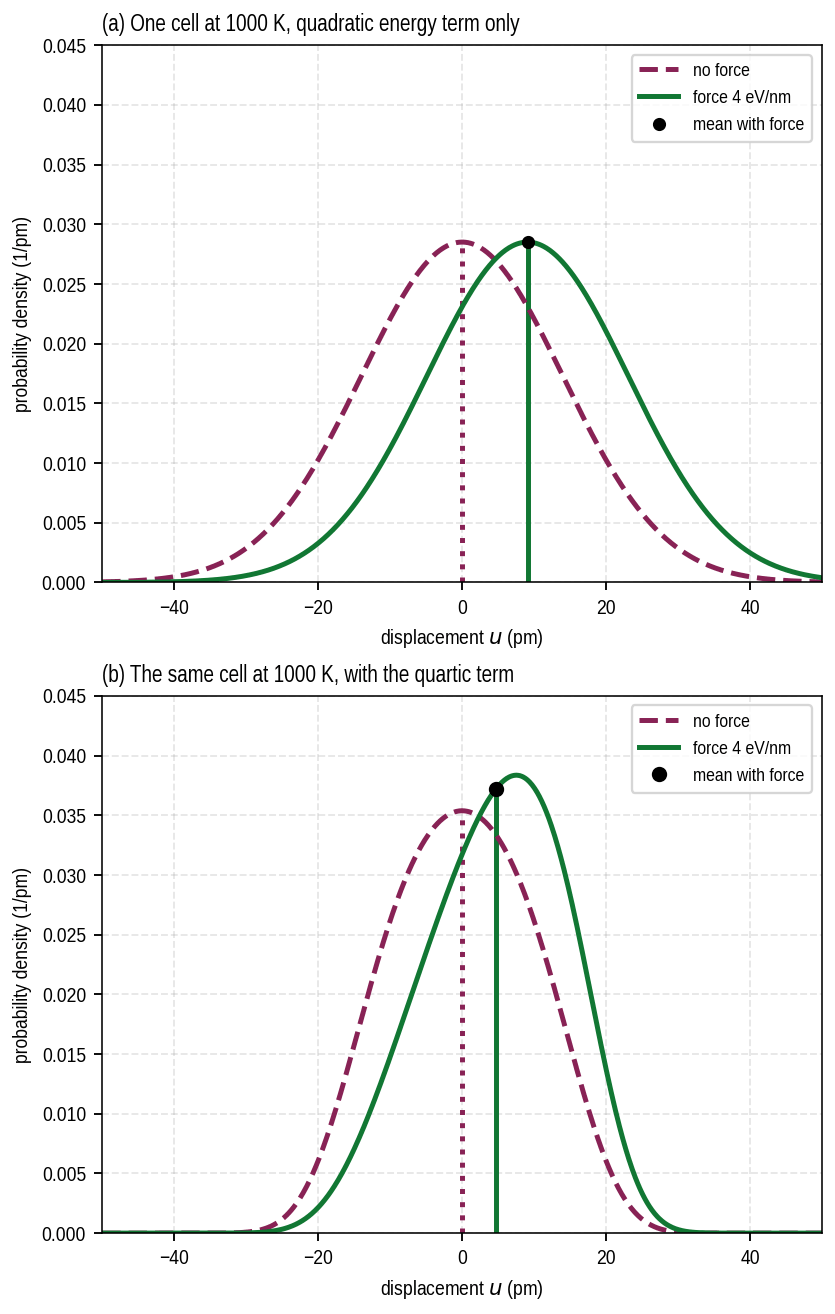

**Task.** The curves show where the ions of one perovskite-like cell sit at 1000 K, in a classical one-axis model with round parameters, not those of a particular compound. Cover the green curves.

1. From the dashed curves alone, which cell yields more to a force?
2. In a crystal, an average displacement $\bar u$ of the cells adds a force $J\bar u$ on each one, with $J = 800\ \mathrm{eV/nm^2}$. Which cell can stay unpolarized on average?

**Line of reasoning.** A force $h$ reweights each displacement $u$ by $e^{hu/k_BT}$. A broad distribution already contains many displaced configurations to favour, so its mean moves further. For small forces,

$$\bar u \approx \frac{\langle u^2\rangle_0}{k_BT}\,h ,$$

where $\langle u^2\rangle_0$ is the mean square displacement without force. The broader dashed curve, in (a), therefore belongs to the softer cell.

Test this in (a). The dashed bell falls to 0.61 of its height, one standard deviation, near 14 pm. With $k_BT = 0.0862$ eV and $h = 4$ eV/nm, the predicted shift is $(0.014^2/0.0862)\times 4 \approx 0.009$ nm. Uncover the green curve and compare its black dot.

For the second question, imagine a tiny average displacement $\bar u$. Its feedback force $J\bar u$ sustains a mean of $(J\langle u^2\rangle_0/k_BT)\,\bar u$. If the bracket exceeds 1, the displacement grows; below 1, it dies away. The dividing width is $\sqrt{k_BT/J} \approx 10.4$ pm.

At 14 pm, (a) fails clearly. The dashed curve in (b) is not Gaussian, so the 0.61 rule does not apply; averaging $u^2$ over it gives a root mean square of 10.1 pm. Only (b) passes, and narrowly: the quartic wall has cut off the tails, where $u^2$ counts most.

The small-force stiffness in (b) is about 843 eV/nm², so 43 remains after subtracting $J$. That small positive remainder makes the hot unpolarized phase both stable and highly polarizable. In (a) the balance is $440-800=-360\ \mathrm{eV/nm^2}$, exactly the curvature of the motionless lattice: without the quartic term, heating broadens the bell but cannot stiffen the cell.